\section*{Classical limit and first quantum correction of the H$_2$/D$_2$ desorption isotope effect}

The rate constant for desorption of H$_2$ from a hydrogen-covered Si(100) surface differs from that of D$_2$ although both pairs of atoms move on the same potential energy surface. Within harmonic transition-state theory this difference has a simple high-temperature form. Its limit depends on one mode of the saddle point, and its first quantum correction depends on sums of squared frequencies.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The elementary event starts from a bound pair of adsorbed atoms and passes one saddle point. Its rate constant is $k_H$ when both atoms are H and $k_D$ when both are D.
\item The potential energy surface is the same for both isotopes. The barrier $V$ is the potential energy of the saddle minus that of the reactant minimum, without zero-point energy.
\item Distant substrate atoms are held fixed, so no free translation or rotation remains. The $N$ moving coordinates are harmonic about the minimum and about the saddle.
\item The force-constant matrix $K_R$ at the minimum has positive eigenvalues. The matrix $K_\ddagger$ at the saddle has one negative eigenvalue and $N-1$ positive ones.
\item Motion across the saddle is classical: there is no tunnelling factor. The number of equivalent exits is the same for both isotopes.
\end{enumerate}

Frequencies are $\nu=\omega/2\pi$, and $u=h\nu/k_{\mathrm B}T$ is the reduced frequency. The diagonal mass matrix is $M_H$ or $M_D$. The two differ in the hydrogen coordinates alone, where the entry is $m_H$ or $m_D$. The mass ratio is $r=m_D/m_H>1$. The unstable mode has the imaginary frequency $i\nu^\ddagger$ with $\nu^\ddagger>0$. A prime on a sum or product over saddle modes means that this mode is left out.

\subsection*{Step 1: the rate constant}

A harmonic mode has the levels $(n+\tfrac12)h\nu$. Measured from the bottom of its potential, its partition function is a geometric series:
\begin{equation}
q(u)=\sum_{n=0}^{\infty}e^{-(n+1/2)u}=\frac{e^{-u/2}}{1-e^{-u}}=\frac{1}{2\sinh(u/2)} .
\end{equation}
Transition-state theory gives $k=(k_{\mathrm B}T/h)(Q_\ddagger/Q_R)e^{-V/k_{\mathrm B}T}$, where $Q_R$ is the product of $q$ over the reactant modes and $Q_\ddagger$ the product over the real saddle modes. Hence
\begin{equation}
k=\frac{k_{\mathrm B}T}{h}\,e^{-V/k_{\mathrm B}T}\,
\frac{\prod_{R}2\sinh(u_i/2)}{\prod'_{\ddagger}2\sinh(u_j/2)} .
\end{equation}
The factors $k_{\mathrm B}T/h$ and $e^{-V/k_{\mathrm B}T}$ cancel in the isotope ratio. To separate the classical part, write
\begin{equation}
\ln\bigl[2\sinh(u/2)\bigr]=\ln u+\ell(u),\qquad
\ell(u)=\ln\frac{\sinh(u/2)}{u/2}.
\end{equation}
The logarithm of the ratio then splits into two parts:
\begin{equation}
\ln\frac{k_H}{k_D}=\ln\left[\frac{\prod_R\nu_{i,H}}{\prod_R\nu_{i,D}}\,
\frac{\prod'_\ddagger\nu_{j,D}}{\prod'_\ddagger\nu_{j,H}}\right]
+\sum_R\bigl[\ell(u_{i,H})-\ell(u_{i,D})\bigr]
-{\sum_\ddagger}'\bigl[\ell(u_{j,H})-\ell(u_{j,D})\bigr].
\label{split}
\end{equation}
The first part uses the same factor $h/k_{\mathrm B}T$ for both isotopes, so it contains frequencies alone and no temperature.

\subsection*{Step 2: the classical part}

The squared angular frequencies are the eigenvalues of $M^{-1}K$, and their product is its determinant. At the minimum and at the saddle,
\begin{equation}
\prod_R\omega_i^2=\frac{\det K_R}{\det M},\qquad
-(\omega^\ddagger)^2{\prod_\ddagger}'\omega_j^2=\frac{\det K_\ddagger}{\det M}.
\end{equation}
The force constants do not depend on the isotope. Dividing the H result by the D result and taking the root gives
\begin{equation}
\frac{\prod_R\nu_{i,H}}{\prod_R\nu_{i,D}}
=\sqrt{\frac{\det M_D}{\det M_H}}
=\frac{\nu^\ddagger_H}{\nu^\ddagger_D}\,
\frac{\prod'_\ddagger\nu_{j,H}}{\prod'_\ddagger\nu_{j,D}} .
\end{equation}
Inserted in the bracket of Eq.~(\ref{split}), this cancels every real frequency. The classical part is $\ln(\nu^\ddagger_H/\nu^\ddagger_D)$.

\subsection*{Step 3: bounds on the classical ratio}

The lowest eigenvalue of $K_\ddagger x=\lambda Mx$ is the minimum of the Rayleigh quotient $x^TK_\ddagger x/x^TMx$. At the saddle this eigenvalue is $-(\omega^\ddagger)^2$, so
\begin{equation}
(\omega^\ddagger)^2=\max_{x\neq0}\frac{-x^TK_\ddagger x}{x^TMx}.
\end{equation}
For every $x$ the mass matrices satisfy
\begin{equation}
x^TM_Hx\le x^TM_Dx\le r\,x^TM_Hx .
\end{equation}
Let $x_D$ be the maximiser for D. Its numerator is positive. Replacing $M_D$ by $M_H$ does not raise the denominator, so the H quotient at $x_D$ is at least $(\omega_D^\ddagger)^2$, and therefore $\omega_H^\ddagger\ge\omega_D^\ddagger$. Let $x_H$ be the maximiser for H. Replacing $M_H$ by $M_D$ raises the denominator by at most the factor $r$, so $(\omega_D^\ddagger)^2\ge(\omega_H^\ddagger)^2/r$. Together,
\begin{equation}
1\le\frac{\nu^\ddagger_H}{\nu^\ddagger_D}\le\sqrt{\frac{m_D}{m_H}} .
\label{bounds}
\end{equation}
If the unstable mode moves substrate atoms alone, $M_Hx=M_Dx$ and the ratio is 1. If it moves hydrogen atoms alone, $M_Dx=rM_Hx$ and the ratio is $\sqrt r$. For the masses $m_H=1.0078$ amu and $m_D=2.0141$ amu the upper bound is $1.4137$, which lies below $\sqrt2$.

\subsection*{Step 4: the first quantum correction}

Euler's product for the hyperbolic sine gives
\begin{equation}
\ell(u)=\sum_{n=1}^{\infty}\ln(1+z_n),\qquad z_n=\frac{u^2}{4\pi^2n^2}.
\end{equation}
For $z\ge0$ the logarithm obeys $z-z^2/2\le\ln(1+z)\le z$. With $\sum n^{-2}=\pi^2/6$ and $\sum n^{-4}=\pi^4/90$, summation over $n$ yields
\begin{equation}
y-\frac{y^2}{5}\le\ell(u)\le y,\qquad y=\frac{u^2}{24}.
\label{ellbound}
\end{equation}
The leading term of $\ell$ is thus $u^2/24$, with an error of order $u^4$. Using it for each mode in Eq.~(\ref{split}) gives
\begin{equation}
\boxed{\;\ln\frac{k_H}{k_D}=\ln\frac{\nu^\ddagger_H}{\nu^\ddagger_D}+C+\rho\;}
\label{main}
\end{equation}
\begin{equation}
C=\frac{1}{24}\left(\frac{h}{k_{\mathrm B}T}\right)^2
\left[\sum_R(\nu_{i,H}^2-\nu_{i,D}^2)-{\sum_\ddagger}'(\nu_{j,H}^2-\nu_{j,D}^2)\right].
\label{C}
\end{equation}
The remainder $\rho$ collects the errors of the single modes. Each error lies between $-y^2/5$ and 0, and it enters with a plus sign for reactant H and saddle D modes and with a minus sign for the others. Therefore
\begin{equation}
-\frac15\Bigl[\sum_Ry_{i,H}^2+{\sum_\ddagger}'y_{j,D}^2\Bigr]\le\rho\le
\frac15\Bigl[\sum_Ry_{i,D}^2+{\sum_\ddagger}'y_{j,H}^2\Bigr].
\label{rho}
\end{equation}
At fixed frequencies $C$ scales as $T^{-2}$ and both bounds on $\rho$ scale as $T^{-4}$. As $T\to\infty$ within the harmonic premises, $k_H/k_D$ tends to $\nu_H^\ddagger/\nu_D^\ddagger$, and $C$ is the first correction to its logarithm.

\subsection*{Step 5: the correction from force constants}

The sum of all eigenvalues of $M^{-1}K$ is its trace. Let $\tau_R$ and $\tau_\ddagger$ be the sums of the diagonal force constants over the hydrogen coordinates at the minimum and at the saddle. Substrate coordinates have the same mass for both isotopes and drop out of the difference of traces:
\begin{equation}
\sum_R(\omega_{i,H}^2-\omega_{i,D}^2)=\left(\frac1{m_H}-\frac1{m_D}\right)\tau_R .
\end{equation}
At the saddle the trace contains $-(\omega^\ddagger)^2$ as well, which must be removed to leave the real modes:
\begin{equation}
{\sum_\ddagger}'(\omega_{j,H}^2-\omega_{j,D}^2)=\left(\frac1{m_H}-\frac1{m_D}\right)\tau_\ddagger+(\omega_H^\ddagger)^2-(\omega_D^\ddagger)^2 .
\end{equation}
With $h\nu=\hbar\omega$, Eq.~(\ref{C}) becomes
\begin{equation}
C=\frac1{24}\left(\frac{\hbar}{k_{\mathrm B}T}\right)^2
\left[\left(\frac1{m_H}-\frac1{m_D}\right)(\tau_R-\tau_\ddagger)-(\omega_H^\ddagger)^2+(\omega_D^\ddagger)^2\right].
\label{trace}
\end{equation}
By Eq.~(\ref{bounds}) the last two terms together are zero or negative. A positive $C$ therefore requires $\tau_R>\tau_\ddagger$: the hydrogen atoms must be bound more stiffly at the minimum than at the saddle.

\subsection*{Numerical illustration: a model of H$_2$ and D$_2$ on Si(100)}

Take $T=780$ K and a model pair of hydrogen atoms on one silicon dimer. Each hydrogen atom moves in three directions: $x$ along the dimer, $y$ across it and $z$ along the surface normal. Each of the two silicon atoms, of mass $28.086$ amu, moves along $z$. This gives $N=8$. Sums and differences of the two atoms' displacements, divided by $\sqrt2$, keep the atomic masses and are used as coordinates.

In each of the two $z$ combinations a hydrogen coordinate $Z$ is coupled to a silicon coordinate $S$ by the potential $\tfrac12f(Z-S)^2+\tfrac12f_LS^2$. Its force-constant matrix is
\begin{equation}
B(f)=\begin{pmatrix}f&-f\\-f&f+f_L\end{pmatrix},\qquad \det B(f)=f\,f_L .
\end{equation}
A negative $f$ makes the determinant negative, so the block then has one unstable mode. The $x$ and $y$ combinations of hydrogen are uncoupled. All force constants are assumed, in N/m:
\begin{itemize}
\item Lattice spring in every block: $f_L=150$.
\item Minimum: $f=260$ in both $z$ blocks, and $25$ for each of the four $x$ and $y$ coordinates.
\item Saddle: $f=-40$ in the sum block, $f=60$ in the difference block, $240$ for the $x$ difference (the H--H stretch), and $15$ for each of the other three coordinates.
\end{itemize}
Diagonalisation gives these wavenumbers $\nu/c$ in cm$^{-1}$:

\begin{center}
\begin{tabular}{lccc}
\hline
Mode & Count & H & D\\
\hline
Minimum, $z$ blocks, upper & 2 & 2131 & 1534\\
Minimum, $z$ blocks, lower & 2 & 295.7 & 290.4\\
Minimum, $x$ and $y$ & 4 & 648.9 & 459.0\\
Saddle, unstable (magnitude) & 1 & 833.7 & 596.9\\
Saddle, sum block, real & 1 & 296.4 & 292.8\\
Saddle, difference block, upper & 1 & 1025 & 741.0\\
Saddle, difference block, lower & 1 & 295.3 & 288.9\\
Saddle, H--H stretch & 1 & 2010 & 1422\\
Saddle, other $x$ and $y$ & 3 & 502.6 & 355.5\\
\hline
\end{tabular}
\end{center}

The classical ratio is the quotient of the two unstable wavenumbers:
\begin{equation}
\frac{\nu^\ddagger_H}{\nu^\ddagger_D}=1.397.
\end{equation}
It lies inside the bounds of Eq.~(\ref{bounds}). It stays below the upper bound because silicon takes part in the unstable mode.

For the correction, $k_{\mathrm B}T/hc=542.1$ cm$^{-1}$ converts wavenumbers to $u$. The sum of $u_H^2-u_D^2$ is $17.75$ over the reactant modes and $9.884$ over the real saddle modes. Equation~(\ref{C}) gives
\begin{equation}
C=\frac{17.75-9.884}{24}=0.328.
\end{equation}
Equation~(\ref{trace}) gives the same value from the force constants. To first order the model ratio is
\begin{equation}
\frac{k_H}{k_D}\approx\frac{\nu_H^\ddagger}{\nu_D^\ddagger}\,e^{C}=1.94 .
\end{equation}
The full hyperbolic sines of Step 1 give $k_H/k_D=1.84$. The remainder is $\rho=-0.0535$, within the limits $-0.186$ and $0.116$ of Eq.~(\ref{rho}). In this model the quantum correction raises the isotope ratio above its classical limit, and the first-order formula overestimates the full harmonic ratio.

The first-order formula lies above the full harmonic ratio and merges with it as the temperature rises, while both fall towards the classical limit $\nu_H^\ddagger/\nu_D^\ddagger$. Plotted is $k_H/k_D$ against $T$, with the masses and force constants of the model held fixed.

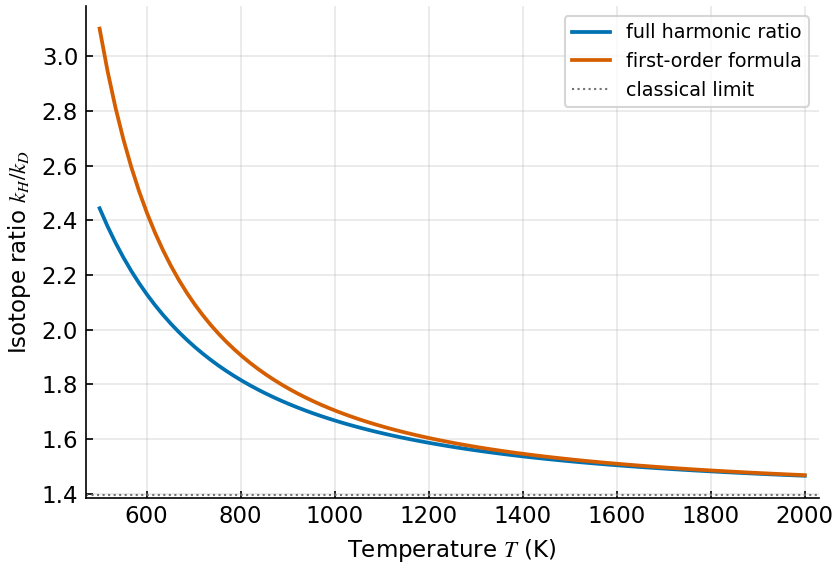

